Appendix. Escape of a volatile complex from a via with reactive walls

In atomic layer etching or vapour etching of a metal at the bottom of a via, a metal atom counts as removed from the structure when the volatile complex that carries it passes the opening. The escape probability P is the fraction of the complexes formed that do so. The rest deposit on the way.

Model and conventions

The via is a straight circular cylinder of diameter d and length L, with aspect ratio A = L/d. The coordinate z runs along the axis from the closed end, called the floor, at z = 0 to the mouth at z = L. The complex has molecular mass m and number density n, averaged over the cross-section. Its flux J is counted per unit cross-section and is positive towards the mouth. A prime denotes a derivative with respect to z, and kB is the Boltzmann constant. The premises are these.

(i) The gas and all surfaces are at one temperature T, and the shape of the via does not change.

(ii) Molecules fly in straight lines from surface to surface without collisions in the gas (Knudsen regime). A molecule that leaves a surface, newly made or re-emitted, has the direction and speed distribution of a Maxwellian flux at T. Re-emission is immediate and independent of how the molecule arrived.

(iii) At each hit on the side wall the complex deposits permanently with a probability b ≪ 1, which is independent of position, speed and the amount already deposited.

(iv) The via is long, A ≫ 1, and n varies slowly over a distance d. Transport is described by a local diffusion equation with the coefficient of an infinitely long tube, and the wall is hit at the rate that belongs to an isotropic gas of the local density.

(v) The complex is made on the floor. The floor re-emits every molecule that returns to it.

(vi) The mouth is a perfect sink: n = 0 at z = L.

Problem 1. How often the wall is hit

For an isotropic Maxwellian gas of density n, find the number of hits per unit wall area and time, and the distribution of directions and speeds in this flux. Then find the rate ν at which one molecule hits the side wall of the cylinder.

Solution. The normalised Maxwell distribution of the speed v is

f(v) = 4π (m/(2πkBT))^(3/2) v² exp(−mv²/(2kBT)),

and its mean is

v̄ = √(8kBT/(πm)).   (1)

Consider molecules with speeds in the interval dv and directions in the solid angle dΩ at an angle θ to the surface normal. They hit unit area at the rate n v f(v) dv cos θ dΩ/(4π). The integral of cos θ over a hemisphere is π, so the total rate per unit area is

Γ = n v̄/4.   (2)

Dividing the differential rate by Γ gives the distribution within the flux. It is the product of cos θ dΩ/π for the direction, which is the cosine law, and v f(v) dv/v̄ for the speed. Direction and speed are therefore independent. With angle brackets for averages over this distribution, the mean reciprocal speed is ⟨1/v⟩ = (1/v̄) ∫ f(v) dv = 1/v̄.

Unit length of the cylinder has the wall area πd and holds nπd²/4 molecules. The rate of hits per molecule is thus

ν = Γπd/(nπd²/4) = v̄/d.   (3)

Problem 2. The Knudsen diffusion coefficient

In an infinitely long cylinder with b = 0, find the mean length of a flight from wall to wall and the mean square of its axial component. Deduce the diffusion coefficient D.

Solution. Describe the direction of departure by two angles. The first, χ, is the angle to the axis and runs from 0 to π. The second, γ, is the angle between the inward normal and the projection of the flight on the cross-section, and runs from −π/2 to π/2. Then cos θ = sin χ cos γ and dΩ = sin χ dχ dγ, and the cosine law becomes

(1/π) sin²χ cos γ dχ dγ.   (4)

The integral over χ gives π/2 and that over γ gives 2, so this distribution is normalised.

The projected flight is a chord of a circle of diameter d, drawn at the angle γ to a diameter, and has the length d cos γ. The full length ℓ of the flight and its axial step s are

ℓ = d cos γ/sin χ,   s = d cos γ cot χ.   (5)

The step changes sign under χ → π − χ while the weight (4) does not, so ⟨s⟩ = 0. The other two averages factorise:

⟨ℓ⟩ = (d/π) (∫ sin χ dχ)(∫ cos²γ dγ) = (d/π)(2)(π/2) = d,

⟨s²⟩ = (d²/π) (∫ cos²χ dχ)(∫ cos³γ dγ) = (d²/π)(π/2)(4/3) = 2d²/3.   (6)

Since speed and direction are independent, the mean duration of a flight is τ = ⟨ℓ⟩⟨1/v⟩ = d/v̄. This equals 1/ν from (3).

By premise (ii), successive steps are independent, and by (6) their variance is finite. The central limit theorem then makes the displacement after a large number j of flights Gaussian with variance j⟨s²⟩, while the elapsed time approaches jτ. One-dimensional diffusion for a time t gives the variance 2Dt. Equating the two variances yields

D = ⟨s²⟩/(2τ) = v̄d/3.   (7)

Problem 3. Diffusion with loss to the wall

Set up the balance equation for n when the wall takes up the complex. Find the length over which a steady density decays, and the dimensionless number that compares the depth of the via with this length.

Solution. A molecule hits the wall at the rate ν and deposits with probability b at each hit. The wall therefore acts on the averaged density as a first-order loss with the rate constant k = bν = bv̄/d. With Fick's law J = −Dn′, conservation of molecules reads

∂n/∂t = Dn″ − kn.   (8)

In a steady state n″ = κ²n, where

κ = √(k/D) = √[(bv̄/d)/(v̄d/3)] = √(3b)/d.   (9)

The solutions are combinations of exp(κz) and exp(−κz), so the decay length is 1/κ = d/√(3b). The slow variation demanded by premise (iv) requires κd = √(3b) ≪ 1. The depth in units of the decay length is the Thiele modulus

φ = κL = A√(3b).   (10)

The mean speed has cancelled, because both diffusion and loss proceed at rates proportional to v̄. Counting flights gives the same length without reference to time. In an infinite tube a molecule makes on average 1/b flights before it deposits, and each adds 2d²/3 to its mean square displacement. The total is 2d²/(3b), which is 2/κ².

Problem 4. The escape probability

The floor makes the complex at a steady rate G per unit area. Find the density profile, the escape probability and the distribution of the deposit along the wall. Verify that every molecule is accounted for.

Solution. By premise (v) the net flux at the floor equals the production rate. With premise (vi) the boundary conditions are

−Dn′(0) = G,   n(L) = 0.   (11)

The solution of n″ = κ²n that vanishes at the mouth is n = C sinh[κ(L − z)], with a constant C. Its flux is J = DκC cosh[κ(L − z)]. The condition at the floor gives C = G/(Dκ cosh φ), so

n(z) = G sinh[κ(L − z)]/(Dκ cosh φ),

J(z) = G cosh[κ(L − z)]/cosh φ.   (12)

The escape probability is the flux through the mouth divided by the production rate, P = J(L)/G. Hence, under premises (i) to (vi),

P = 1/cosh φ = 1/cosh[(L/d)√(3b)].   (13)

It depends on the geometry and the wall through the single product bA². At fixed b it is independent of the temperature, the molecular mass and the production rate, and it is unchanged when L and d are scaled by the same factor.

The deposition rate per unit wall area is w = bΓ = bv̄n/4. From (7) and (9), Dκ = v̄√(3b)/3, and so

w(z) = G [√(3b)/4] sinh[κ(L − z)]/cosh φ.   (14)

The deposit is thickest next to the floor and falls monotonically to zero at the mouth. Multiply (14) by the circumference πd, integrate from z to L, and divide by the total production Gπd²/4. The fraction of all complexes that deposit above the height z comes out as

{cosh[κ(L − z)] − 1}/cosh φ.

At z = 0 this is 1 − 1/cosh φ = 1 − P, so the deposited and the escaped fractions add up to one. Half of the deposit lies below the height zₘ at which the fraction has dropped to half its value at the floor:

zₘ/L = 1 − (1/φ) arcosh[(1 + cosh φ)/2].   (15)

Problem 5. A pulse instead of a steady source

In a cyclic process the floor releases a finite amount Q per unit area in each removal step. Show that (13) still gives the escaping fraction. Find the mean time that an escaping molecule spends in the via, and the mean number of wall hits in a via with inert walls.

Solution. Let the via be empty before the step, and wait until it is empty again. Define u(z) = ∫ n(z, t) dt over this whole interval. The time integral of the left side of (8) vanishes, which leaves Du″ = ku. The boundary conditions integrate to −Du′(0) = Q and u(L) = 0. This is the boundary problem of Problem 4 with u in place of n and Q in place of G. The amount that leaves per unit cross-section is therefore Q/cosh φ, whatever the time course of the release. Likewise (14), with Q in place of G, gives the deposit per unit wall area and per step.

For the times, take an instantaneous release at t = 0. If n₀(z, t) solves (8) with k = 0, substitution shows that n₀ exp(−kt) solves it with loss, under the same initial and boundary conditions. Let g(t) be the normalised distribution of exit times for inert walls. The outflow with loss is then g(t) exp(−kt), and

P = ∫ g(t) exp(−kt) dt = 1/cosh[L√(k/D)],   (16)

where the integral runs from zero to infinity. The mean exit time of the molecules that escape is tₑ = (1/P) ∫ t g(t) exp(−kt) dt, which is −∂(ln P)/∂k. Since ∂φ/∂k = φ/(2k) and k = Dφ²/L², it follows that

tₑ = t₀ (tanh φ)/φ,   t₀ = L²/(2D).   (17)

Here t₀ is the mean exit time for inert walls. Because tanh φ < φ for φ > 0, the molecules that escape from a reactive via do so sooner on average than those in an inert one.

The mean number of side-wall hits in the inert via is

N₀ = νt₀ = (v̄/d) · 3L²/(2v̄d) = 3A²/2.   (18)

Thus φ² = 2bN₀. The exponential is convex, so Jensen's inequality applied to (16) gives P ≥ exp(−kt₀) = exp(−bN₀). Assigning the mean number of hits to every molecule would therefore underestimate the escape probability.

Problem 6. Limits, a design rule and a lower bound

(a) Find the behaviour of (13) for small and for large φ. (b) Find the condition under which P reaches a prescribed value P*. (c) Obtain a lower bound on the escape probability from the molecules that fly straight from floor to mouth, and deduce a restriction on the use of (13).

Solution. (a) For small φ, cosh φ = 1 + φ²/2 + …, and the lost fraction is to leading order

1 − P ≈ φ²/2 = 3bA²/2 = bN₀.   (19)

This is the loss probability per hit times the mean number of hits. A small loss thus requires b ≪ 2/(3A²), which for a long via is a stronger demand than b ≪ 1. For large φ, write P = 2 exp(−φ)/[1 + exp(−2φ)]. The expression tends to 2 exp(−φ), so that each further depth d/√(3b) costs a factor e.

(b) P decreases monotonically with φ. The requirement P ≥ P* is therefore equivalent to φ ≤ arcosh(1/P*), or

bA² ≤ [arcosh(1/P*)]²/3.   (20)

Half of the complexes escape at bA² = 0.578, and a fraction P* = 0.9 escapes at bA² = 0.0727. Doubling the aspect ratio lowers the admissible b by a factor of 4. If instead b is kept and A is doubled, the identity cosh 2φ = 2 cosh²φ − 1 changes the escape probability from P to

P₂ = P²/(2 − P²).   (21)

(c) Take a point on the floor and an element dS of the mouth at a distance R from it. The line between them makes an angle with the axis whose cosine is L/R, and the element subtends the solid angle L dS/R³. By the cosine law a new molecule flies through dS with probability L² dS/(πR⁴). For every such pair of points R² ≤ L² + d². Integrating over the mouth, of area πd²/4, shows that the probability of direct escape is at least

F₀ = A²/[4(1 + A²)²].   (22)

These molecules do not touch the wall, so they escape whatever the value of b. The bound follows from the geometry and premise (ii), without the diffusion equation. Expression (13) falls below it when φ > arcosh(1/F₀), and there premise (iv) cannot hold. Besides A ≫ 1 and √(3b) ≪ 1, a necessary condition for (13) is therefore

φ < arcosh(1/F₀).   (23)

For large A the right side approaches ln(8A²).

Problem 7. A reactive floor and a mouth of finite conductance

Replace premises (v) and (vi) by linear laws. The floor takes up the complex at the rate h₀n(0) per unit area, and the mouth passes the flux J(L) = h₁n(L), where h₀ and h₁ are constant velocities. Find the escape probability P₁ and the limit in which it reduces to (13).

Solution. Write the general steady solution as

n = C {sinh[κ(L − z)] + ε cosh[κ(L − z)]},

J = DκC {cosh[κ(L − z)] + ε sinh[κ(L − z)]}.

At the mouth n = Cε and J = DκC, so the law for the mouth fixes ε = Dκ/h₁. At the floor the production divides between the net flux and the uptake, G = J(0) + h₀n(0). With η = h₀/(Dκ) this reads

G = DκC [cosh φ + ε sinh φ + η (sinh φ + ε cosh φ)].

The ratio J(L)/G is then

P₁ = 1/[(1 + εη) cosh φ + (ε + η) sinh φ].   (24)

For an inert floor and a perfect sink, η = ε = 0, and (13) is recovered. A positive value of either parameter lowers the escape probability.

As a definite model, assume that the floor has the same deposition probability as the side wall, and that the mouth passes molecules at the isotropic rate (2) and returns none. Then h₀ = bv̄/4 and h₁ = v̄/4. With Dκ = v̄√(3b)/3 this gives η = √(3b)/4, ε = 4√(3b)/3 and εη = b, so that

P₁ = P/[1 + b + (19/12)√(3b) tanh φ].   (25)

The denominator grows monotonically with b at fixed A. Since √(3b) = φ/A, it tends to 1 when A grows at fixed φ. Equation (13) is thus the long-via limit of this model as well.

Problem 8. A source on the side wall

Return to an inert floor and a perfect sink, but let the complex be made on a thin ring of the side wall at the height z₀. The deposition probability remains b everywhere on the side wall. Find the escape probability P(z₀), and its mean for sources of equal strength spread uniformly over the depth.

Solution. Let the ring supply G molecules per unit time and unit cross-section. Below the ring, the flux must vanish at the floor, so n = C₁ cosh κz. Above it, the density must vanish at the mouth, so n = C₂ sinh[κ(L − z)]. At z₀ the density is continuous and the flux jumps by G:

C₁ cosh κz₀ = C₂ sinh[κ(L − z₀)],

G = Dκ {C₂ cosh[κ(L − z₀)] + C₁ sinh κz₀}.

Eliminating C₁ and using the addition theorem for the hyperbolic cosine gives G = DκC₂ cosh φ/cosh κz₀. The flux through the mouth is DκC₂. Hence

P(z₀) = cosh κz₀/cosh φ.   (26)

This rises monotonically from the value (13) at the floor to 1 at the mouth, so the floor is the least favourable place for a source. The balance equation is linear, and the contributions of several sources add. The mean over 0 ≤ z₀ ≤ L is

P̄ = (tanh φ)/φ.   (27)

Problem 9. MoO₂Cl₂ leaving a word-line access hole

A molybdenum word line forms the floor of an access hole, modelled as a cylinder with d = 100 nm and L = 5000 nm at T = 500 K. In the model, each removal step converts the modified surface layer of the floor into MoO₂Cl₂, and each molecule that deposits leaves its molybdenum atom on the wall. The atomic masses are 95.95 amu for Mo, 15.999 amu for O and 35.45 amu for Cl.

The following are assumed parameters, and the results belong to the model they define. A step releases Q = 2 molecules per nm² of floor at a steady rate over 1 s. The background gas has the pressure p = 10 Pa and the molecular mass M = 40 amu, and its hard-sphere cross-section for collisions with the complex is S = 0.5 nm². The deposition probability takes the assumed values 10⁻⁶, 10⁻⁵, 10⁻⁴ and 10⁻³.

(a) Check the conditions on the collisions and the length scales, and find the transport quantities. (b) Tabulate the escape probabilities. (c) Find what is needed for P ≥ 0.9. (d) For b = 10⁻⁴, draw up the molybdenum balance of one step.

Solution. (a) The molecular mass is m = 198.85 amu, and the aspect ratio is A = 50. Equations (1) and (7) give v̄ = 231 m/s and D = 0.0769 cm²/s.

The background gas has the density p/(kBT) = 1.45 × 10¹⁵ cm⁻³. The mean free path of a dilute species in a Maxwellian hard-sphere gas is

Λ = kBT/[pS√(1 + m/M)] = 0.0565 cm.

The number of collisions with the background gas per wall hit is d/Λ = 1.8 × 10⁻⁴, in keeping with premise (ii). By (12) and tanh φ ≤ φ, the density of the complex itself is at most GL/D, with G equal to Q divided by the duration of the step. This bound is 1.30 × 10¹² cm⁻³, a fraction 9.0 × 10⁻⁴ of the background density.

For the largest b, κd = 0.0548 and φ = 2.74. The bound (22) is F₀ = 9.99 × 10⁻⁵, so condition (23) reads φ < 9.90. All four values of b meet it.

With inert walls a molecule would hit the side wall N₀ = 3750 times on average, by (18), and leave after a mean time t₀ = 1.63 × 10⁻⁶ s, by (17). This time is far shorter than the step, so the steady profile (12) applies during the release.

(b) In the table, P is the result (13) for a source on the floor. P₁ is the result (25) with a reactive floor and a mouth of finite conductance. P̄ is the result (27), which applies if the molybdenum is instead etched from word lines stacked uniformly along the side wall.

b | φ | P | P₁ | P̄
10⁻⁶ | 0.0866 | 0.996 | 0.996 | 0.998
10⁻⁵ | 0.274 | 0.964 | 0.961 | 0.976
10⁻⁴ | 0.866 | 0.715 | 0.701 | 0.808
10⁻³ | 2.74 | 0.129 | 0.118 | 0.362

In the last row a molecule survives a single hit with probability 0.999, and yet most of the molecules made on the floor deposit. The changed end conditions of Problem 7 have their largest relative effect in that row, where P₁ lies 8.0 % below P.

(c) By (20), a hole of this shape releases the fraction 0.9 or more if b ≤ 2.91 × 10⁻⁵. The value b = 10⁻⁴ exceeds this limit. With that value the target is met by holes of the given diameter up to a depth of 2700 nm, or by holes of the given depth with a diameter of at least 185 nm. Doubling the depth at the given diameter would instead lower P from 0.715 to 0.343, by (21).

The deposition probability b is varied continuously in the figure at the fixed aspect ratio A = 50, with lines marking the target P* = 0.9 and the limit b = 2.91 × 10⁻⁵ at which P crosses it. P falls to one half at b = 2.31 × 10⁻⁴ and P₁ stays just below it throughout, while the mean P̄ for sources along the side wall falls more slowly. The bound exp(−bN₀), which assigns the mean number of hits to every molecule, agrees with P for small losses but lies well below it once bN₀ exceeds 1.

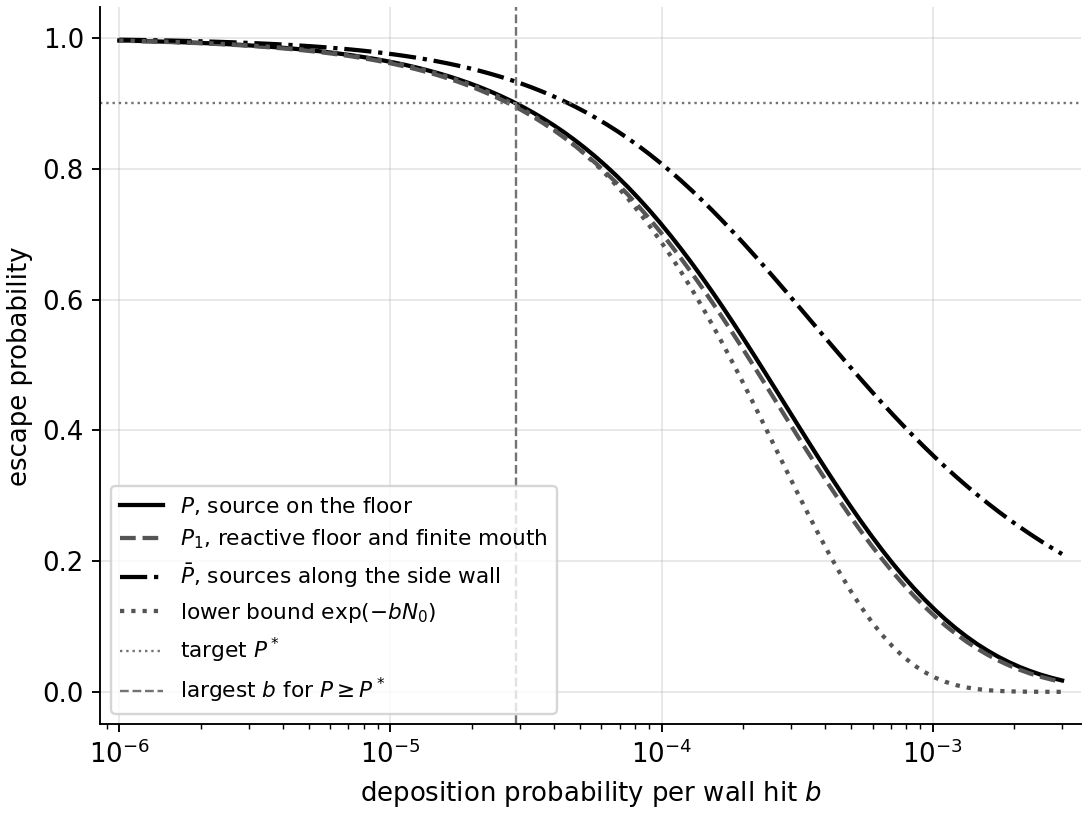

(d) One step makes Qπd²/4 = 1.57 × 10⁴ molecules of MoO₂Cl₂. With b = 10⁻⁴ the decay length is 1/κ = 5770 nm, and the Thiele modulus is φ = 0.866. The side wall receives (1 − P)Qπd²/4 = 4480 molybdenum atoms. By (14) their coverage is greatest next to the floor, where it is Q[√(3b)/4] tanh φ = 0.00606 atoms per nm² per step. By (15), half of them lie within zₘ = 1410 nm of the floor.

The remaining 1.12 × 10⁴ molecules pass the mouth, after a mean time tₑ = 1.31 × 10⁻⁶ s in the hole. Of the molybdenum etched from the word line in this model, the fraction that leaves the access hole is

P = 1/cosh[(L/d)√(3b)] = 0.715.